**Scale length of a symmetric double gate from evanescent modes**

**Setting and conventions**

- Silicon fin between two gates, each behind an SiO₂ layer. Fin width t_s = 6 nm, oxide thickness t_i = 1 nm per side.
- ε_s = 11.7 for silicon (static dielectric constant at 300 K, compiled value, Ioffe Institute). The oxide is a model insulator with an assumed relative permittivity ε_i = 3.9. The numerical results below are those of this model.
- x runs across the fin, with x = 0 at its centre. y runs along the channel, with y = 0 at the drain edge and y > 0 inside the channel.
- φ(x,y) is the deviation from the long-channel potential. Premises: nothing varies along the fin height, the permittivities are uniform in each layer, and the charge is the same as in the long-channel solution. Then φ obeys Laplace's equation in each layer. φ and ε ∂φ/∂x are continuous at the interfaces.
- The gates hold φ = 0 at |x| = t_s/2 + t_i. The channel is treated as a half-infinite strip, with φ → 0 for y → ∞.
- The drain edge supplies φ(x,0) = f(x), bounded, even in x, nowhere negative and not identically zero.

Wanted: the decay length λ of φ far from the drain edge.

**Wrong attempt (line W4 is faulty, and the result in W5 is wrong)**

W1. Try φ = u(x) exp(−ky) with k = 1/λ. Laplace's equation gives u″ = −k²u in each layer. The even solution that vanishes at the gates is

u = A cos(kx) in silicon,
u = B sin[k(t_s/2 + t_i − |x|)] in the oxide.

W2. Put q = kt_s/2 and r = 2t_i/t_s, so that kt_i = rq. Continuity of u and εu′ at x = t_s/2 gives

A cos q = B sin(rq),
ε_s A sin q = ε_i B cos(rq).

W3. A nonzero pair A, B requires

ε_s sin q sin(rq) = ε_i cos q cos(rq).

Where both cosines are nonzero, this is

tan(t_i/λ) tan(t_s/(2λ)) = ε_i/ε_s.

W4. At q = 0 the left side vanishes and there is no decay. So discard the branch that starts at q = 0. The next branch on which the product of tangents rises from zero is π < q < 3π/2. Take its root.

W5. Here r = 1/3. The root is q = 3.308, so λ = t_s/(2q) = 0.907 nm.

**Symptom**

Putting the root back into W3 reveals nothing: it satisfies the equation. The profile gives it away.

- With λ from W5, u = A cos(x/λ) vanishes at |x| = πλ/2 = 1.42 nm. This lies inside the silicon, whose edge is at 3 nm. The mode changes sign there.
- φ is nowhere negative on the boundary and tends to zero for y → ∞. By the maximum principle for ∇·(ε∇φ) = 0, φ is nowhere negative inside.
- If the W5 mode were the leading term far from the drain edge, φ would be negative on one side of each node. That is a contradiction.

**Faulty line**

W4. The point q = 0 is not a root, because there the product of tangents is 0 and not ε_i/ε_s. Excluding this point says nothing about the open interval next to it. The discarded branch contains a root with smaller k and therefore larger λ.

**Mended derivation**

Lines W1 to W3 stand. Replace W4 and W5 as follows.

M1. *Range of the first root.* Let Q be the smaller of π/2 and π/(2r). For 0 < q < Q both tangents are positive and strictly increasing. Their product rises continuously from 0 without bound, so it equals ε_i/ε_s once. This root q₁ is the smallest positive root. Since λ = t_s/(2q), it gives the largest λ in the even family:

λ₁ > t_s/π and λ₁ > 2t_i/π.

These two inequalities identify the right root.

M2. *No node.* In silicon |kx| ≤ q₁ < π/2, so the cosine is positive. In the oxide the argument of the sine lies between 0 and rq₁ < π/2, so the sine is positive between interface and gate. With A > 0, W2 gives B > 0. Hence u₁ > 0 everywhere between the gates.

M3. *The mode is excited.* The transverse problem −(εu′)′ = k²εu, with u = 0 at the gates, is a regular Sturm–Liouville problem. Its modes are complete and orthogonal with weight ε. Since f is even, only even modes enter:

φ = Σ cₙ uₙ(x) exp(−y/λₙ),
cₙ = ∫ε f uₙ dx / ∫ε uₙ² dx.

With f ≥ 0, not identically zero, and u₁ > 0, it follows that c₁ > 0.

M4. *It controls the far field.* Relative to the first term, term n carries the factor exp[−y(1/λₙ − 1/λ₁)]. This tends to zero for n > 1 as y → ∞. The penetration of the drain potential therefore decays with λ₁.

**Result:** the scale length is the largest root λ of

tan(t_i/λ) tan(t_s/(2λ)) = ε_i/ε_s.

M5. *Check with equal permittivities.* For ε_i = ε_s, W3 becomes cos(q + rq) = 0. The smallest root is q + rq = π/2, so λ₁ = (t_s + 2t_i)/π. This is the decay length of a uniform slab between gates a distance t_s + 2t_i apart, as it must be.

M6. *Numbers.* In this fin Q = π/2. The root is q₁ = 0.8517, so

λ₁ = 3.52 nm.

It exceeds t_s/π = 1.91 nm, as M1 demands. The value from W5 lies below this bound.

Which of the two roots gives a mode without a node between the gates? The plot shows both profiles, scaled to 1 at the centre of the fin, for t_s = 6 nm, t_i = 1 nm, ε_s = 11.7 and ε_i = 3.9. The mode of q₁ stays positive from gate to gate, whereas the W5 mode changes sign inside the silicon, at 2|x|/t_s = 0.475, and stays negative from there to the gates.

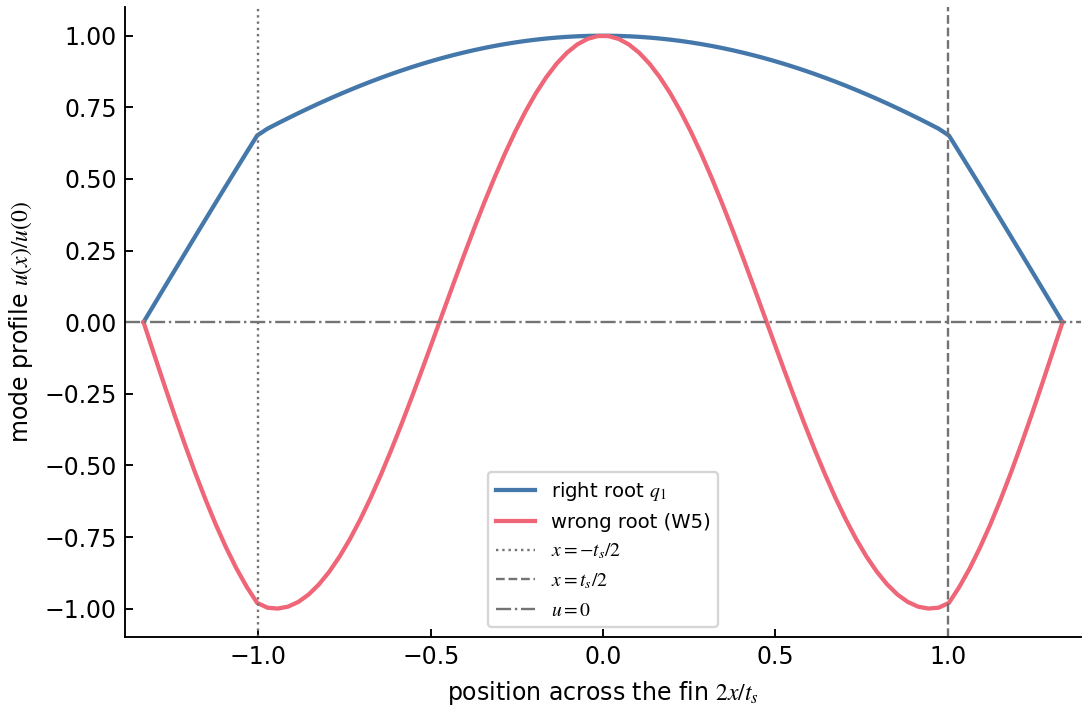

**Size of the error**

| Quantity | Wrong root | Right root |
|---|---|---|
| q | 3.308 | 0.8517 |
| λ (nm) | 0.907 | 3.52 |
| Distance for a fall by a factor 100 (nm) | 4.18 | 16.2 |

- The wrong scale length is too short by a factor 3.88, or by 74.3 percent of the right value.
- The distance over which a mode falls by a factor N is λ ln N. The wrong root shortens it by the same factor for every N > 1.
- Take the distance that the wrong root assigns to N = 100. There the leading mode has fallen to N^(−λ_wrong/λ₁) = 0.306 of its value at the drain edge, whereas the wrong attempt promises 0.0100.
- The slip thus understates how far the drain potential reaches into the channel.